Receptive-field limit for a learned polishing surrogate

A surrogate that predicts polished thickness from a limited piece of layout has an error floor that no training removes. Two layouts can agree everywhere inside the window and differ outside it. The surrogate then gives both the same answer, while polishing can give them different thicknesses. This tutorial derives the floor for a Gaussian density model, finds the surrogate that reaches it, and turns it into a required window radius.

The result, with symbols defined below, is

E_min(R) = (z₁/2) exp(−R²/(2s²)),

and a worst-case error of at most d, with 0 < d < z₁/2, requires

R ≥ s √(2 ln(z₁/(2d))).

1. The thickness model

The film is BPSG deposited over patterned polysilicon. Its surface has raised areas and low areas, separated by a step of height z₁. The map ρ(x) is the local fraction of area that is raised, at position x in the plane of the wafer, so 0 ≤ ρ(x) ≤ 1. The layout fills the plane: the chip and its neighbours together supply ρ at every position.

The pad responds to a Gaussian average of this map,

ρ̄(x) = ∫ G(|x − x′|) ρ(x′) d²x′,
G(r) = exp(−r²/(2s²)) / (2πs²).

Convention: s is the standard deviation of the Gaussian along each of the two axes. The prefactor makes the integral of G over the plane equal to 1, which step 4 confirms. Hence 0 ≤ ρ̄ ≤ 1.

The removal law has three premises.

(a) While a step remains, raised areas polish at the rate K/ρ̄, where K is the constant blanket rate, and low areas do not polish.
(b) Once the step is gone, the surface polishes at the rate K.
(c) The polishing time t is the same for all layouts, is at least z₁/K, and ends before polysilicon is exposed.

Let h be the height of the BPSG surface above the plane of the polysilicon tops, and let h₀ be its initial value on raised areas. For ρ̄ > 0 the step disappears after the time

t₁ = z₁/(K/ρ̄) = ρ̄z₁/K.

Because ρ̄ ≤ 1, t₁ ≤ z₁/K ≤ t, so the step is gone by the end of polishing. At t₁ the raised surface has come down by z₁. It then loses K(t − t₁). Therefore

h = h₀ − z₁ − K(t − t₁)
  = (h₀ − z₁ − Kt) + z₁ρ̄.

A low area starts at h₀ − z₁, waits until t₁ and then loses K(t − t₁), which gives the same h. If ρ̄ = 0, there is no step, the surface starts at h₀ − z₁ and loses Kt, and the formula again holds.

The bracket is the same for every layout. Subtracting this known constant leaves the pattern-dependent thickness

z(x) = z₁ρ̄(x).

An error in predicting z is equally an error in predicting h, so the rest of the derivation uses z.

2. The surrogate and its worst-case error

Choose one evaluation point and put the origin there. Let D be the disc of radius R around it. The surrogate receives ρ on D and returns a number

p = F(ρ on D).

F may be any function: a trained network, a regression or a lookup table. It may have z₁, s and R built in. It receives the map ρ and not the averaged map ρ̄, because ρ̄ near the edge of D already contains information from outside.

The worst-case error of F is

E(F) = sup |F(ρ on D) − z|,

where the supremum runs over all maps with values from 0 to 1. The quantity sought is E_min(R), the smallest value of E(F) over all functions F.

3. Split the thickness into seen and unseen parts

The integral for ρ̄ at the origin separates into an integral over D and one over the rest of the plane:

z = A + B,
A = z₁ ∫ over D of G(|x′|) ρ(x′) d²x′,
B = z₁ ∫ outside D of G(|x′|) ρ(x′) d²x′.

A is fixed by what the surrogate sees. B is fixed by what it does not see. The density outside D may be chosen independently of the density inside, so knowledge of A places no restriction on B.

4. Find the weight outside the disc

Let w(R) be the integral of G outside D. In polar coordinates d²x′ = r dr dθ, and the angle contributes 2π:

w(R) = ∫ from R to ∞ of [exp(−r²/(2s²))/(2πs²)] 2πr dr
     = ∫ from R to ∞ of (r/s²) exp(−r²/(2s²)) dr.

Substitute q = r²/(2s²), so dq = (r/s²) dr. The lower limit becomes R²/(2s²):

w(R) = ∫ from R²/(2s²) to ∞ of exp(−q) dq
     = exp(−R²/(2s²)).

Setting R = 0 gives w = 1, which confirms the normalisation of G.

5. Find the range of the unseen part

G is positive and 0 ≤ ρ ≤ 1, so

0 ≤ B ≤ z₁w(R).

Both ends are reached. An outside density of 0 everywhere gives B = 0. An outside density of 1 everywhere gives B = z₁w(R). Write

W = z₁w(R) = z₁ exp(−R²/(2s²)).

For a given visible pattern, the true thickness therefore lies between A and A + W, and both end values occur. The width W does not depend on the visible pattern.

6. Minimise the worst error

For a fixed visible pattern the surrogate returns one number p. The distance |p − z|, as a function of z on an interval, is largest at an end of the interval. The worst error for this pattern is therefore

e(p) = max(|p − A|, |p − A − W|).

Measure p from the middle of the interval by setting v = p − A − W/2. Then

e(p) = max(|v + W/2|, |v − W/2|).

If v ≥ 0, the first entry is the larger and equals v + W/2. If v < 0, the second is the larger and equals −v + W/2. Both cases are covered by

e(p) = W/2 + |p − A − W/2|.

This identity gives three conclusions.

Lower bound: e(p) ≥ W/2 for every p. Hence E(F) ≥ W/2 for every F.

Attainment: e(p) = W/2 when p = A + W/2. The surrogate

F*(ρ on D) = A + W/2

makes this choice for every visible pattern, and A is computable from the visible pattern. Its worst-case error is W/2.

Uniqueness: any other choice of p for some visible pattern makes e(p) larger than W/2 for that pattern. F* is therefore the one function that attains the minimum.

Together these prove

E_min(R) = W/2 = (z₁/2) exp(−R²/(2s²)).

The best surrogate has a direct reading. Its added term W/2 equals the contribution of an outside density of 1/2 everywhere. It fills the unknown region with the middle of the allowed range.

A surrogate that fills the unknown region with zero density returns p = A. The identity then gives e = W/2 + W/2 = W. Zero filling doubles the worst-case error.

7. Random outputs and full maps

Suppose that the surrogate returns a random number P, and that its error is the expected value of |P − z|. For every outcome of P the triangle inequality gives

|P − A| + |P − A − W| ≥ W.

Taking expected values preserves the inequality. The two expected errors add up to at least W, so the larger is at least W/2. Randomising the output does not lower the floor.

For a full-chip map, apply F* around each point in turn. The error at each point is at most W/2, and at any one point a suitable outside density makes it equal to W/2. The smallest worst-case error over the whole map is therefore also W/2.

8. Turn the error limit into a radius

Require E_min(R) ≤ d, with 0 < d < z₁/2:

(z₁/2) exp(−R²/(2s²)) ≤ d.

Multiply by 2/z₁, which is positive, and take logarithms, which preserve the order:

−R²/(2s²) ≤ ln(2d/z₁).

Multiply by −2s², which reverses the inequality:

R² ≥ 2s² ln(z₁/(2d)).

The logarithm is positive because z₁/(2d) > 1. Since R ≥ 0, taking the square root gives

R ≥ R_min = s √(2 ln(z₁/(2d))).

Each step is reversible, so this radius is necessary for every surrogate and sufficient for F*. At R = R_min the smallest worst-case error equals d. An error strictly below d needs R > R_min. If d ≥ z₁/2, no window is needed, because the constant prediction z₁/2 already has a worst-case error of z₁/2.

The squared radius shows the cost of a tighter limit. Replacing d by d/2 adds 2s² ln 2 to R_min². Zero filling has the error W in place of W/2, so it needs the radius s √(2 ln(z₁/d)), the same radius that F* needs for the limit d/2.

9. Use a layout density rule

Suppose that a layout rule confines the map ρ to values from ρ_lo to ρ_hi everywhere, and let Δ = ρ_hi − ρ_lo. The unseen part then obeys

z₁ρ_lo w(R) ≤ B ≤ z₁ρ_hi w(R),

and constant outside densities reach both ends. The interval has the width z₁Δw(R). The argument of step 6 applies with this width and gives

E_min(R) = (z₁Δ/2) exp(−R²/(2s²)).

For d < z₁Δ/2 the required radius becomes

R ≥ s √(2 ln(z₁Δ/(2d))).

Because Δ < 1 makes the logarithm smaller, a density rule shortens the required radius. The best surrogate now fills the unseen region with the density (ρ_lo + ρ_hi)/2.

10. Use a square window

Steps 5 and 6 use the weight outside the window but not the window's shape. For any window, the smallest worst-case error is therefore z₁/2 times the Gaussian weight outside it.

Take a square centred on the evaluation point, with sides of length 2a parallel to the axes. Since

exp(−(x² + y²)/(2s²)) = exp(−x²/(2s²)) exp(−y²/(2s²)),

the weight inside is a product of two equal factors. Each factor is

∫ from −a to a of exp(−x²/(2s²))/(s√(2π)) dx = erf(a/(s√2)),

where erf(u) = (2/√π) ∫ from 0 to u of exp(−v²) dv and the substitution is v = x/(s√2). Hence

E_square(a) = (z₁/2) [1 − erf(a/(s√2))²].

This error decreases as a grows, so E_square(a_min) = d fixes one half-side a_min. The square contains the disc of radius a and lies inside the disc of radius a√2. Its outside weight therefore lies between w(a√2) and w(a), which gives

R_min/√2 ≤ a_min ≤ R_min.

This result sets a minimum depth for a plain convolutional network. Let the density map be constant on square pixels of side b, and let thickness be evaluated at pixel centres. The network has L layers with k × k kernels, k odd and greater than 1, each moved in steps of one pixel, and it has no other path for layout information. One pixel is seen with no layers, and each layer adds (k − 1)/2 pixels on every side. The window is thus a square with

2a = [L(k − 1) + 1] b.

The condition a ≥ a_min gives

L ≥ (2a_min/b − 1)/(k − 1).

The constant outside densities 0 and 1 are themselves pixel maps, so the lower bound still applies. A network with fewer layers has a worst-case error above d, whatever its weights.

11. Numerical illustration: BPSG over polysilicon

The BPSG surface has a step z₁ = 300 nm. The Gaussian has an assumed standard deviation s = 2 mm. The surrogate's worst-case error is to be at most d = 5 nm. The lengths below are results for this model system.

First consider a surrogate that sees a disc of radius R = 3 mm. The weight outside the disc is

w = exp(−R²/(2s²)) = 0.325.

Let the visible density be 0.5 throughout the disc. With an outside density of 0, the pattern-dependent thickness is 101 nm. With an outside density of 1, it is 199 nm. The surrogate receives the same input in both cases. Its best answer is the midpoint, 150 nm, and its worst-case error is

E_min = (z₁/2)w = 48.7 nm.

This exceeds the limit of 5 nm. Filling the outside with zero density would raise the worst-case error to 97.4 nm.

The radius that meets the limit is

R_min = s √(2 ln(z₁/(2d))) = 5.22 mm.

With zero filling, the required radius is 5.72 mm. If a layout rule keeps the density map between 0.3 and 0.7, the best surrogate needs a radius of 4.46 mm.

The plot below shows the worst-case error against the disc radius R for z₁ = 300 nm and s = 2 mm, with the density rule again confining the map to values from 0.3 to 0.7. Each curve crosses the limit d = 5 nm at its required radius. Zero filling moves the crossing to a larger radius, and the density rule moves it to a smaller one.

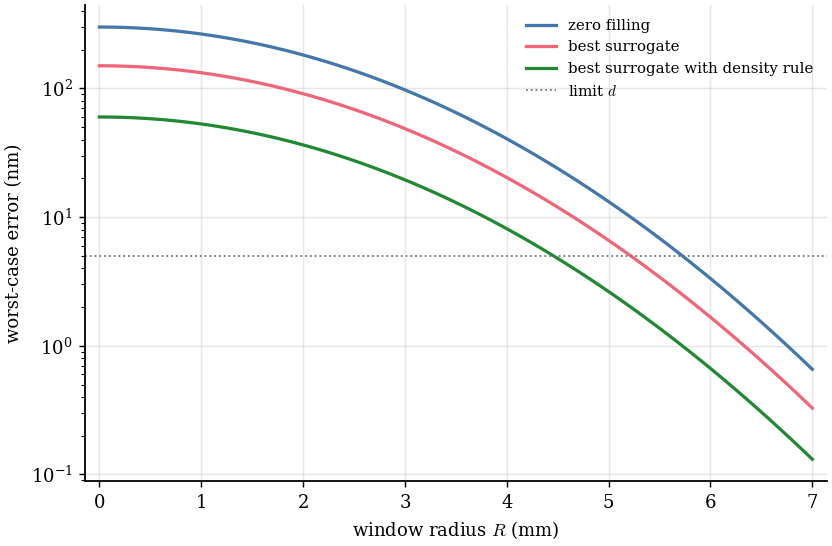

For a square window without the density rule, solving E_square(a) = d gives a half-side of 4.78 mm. With pixels of side b = 0.1 mm and kernels of 3 × 3 pixels, the plain convolutional network needs at least 48 layers. With one layer fewer, the smallest possible worst-case error is 5.22 nm, which is above the limit.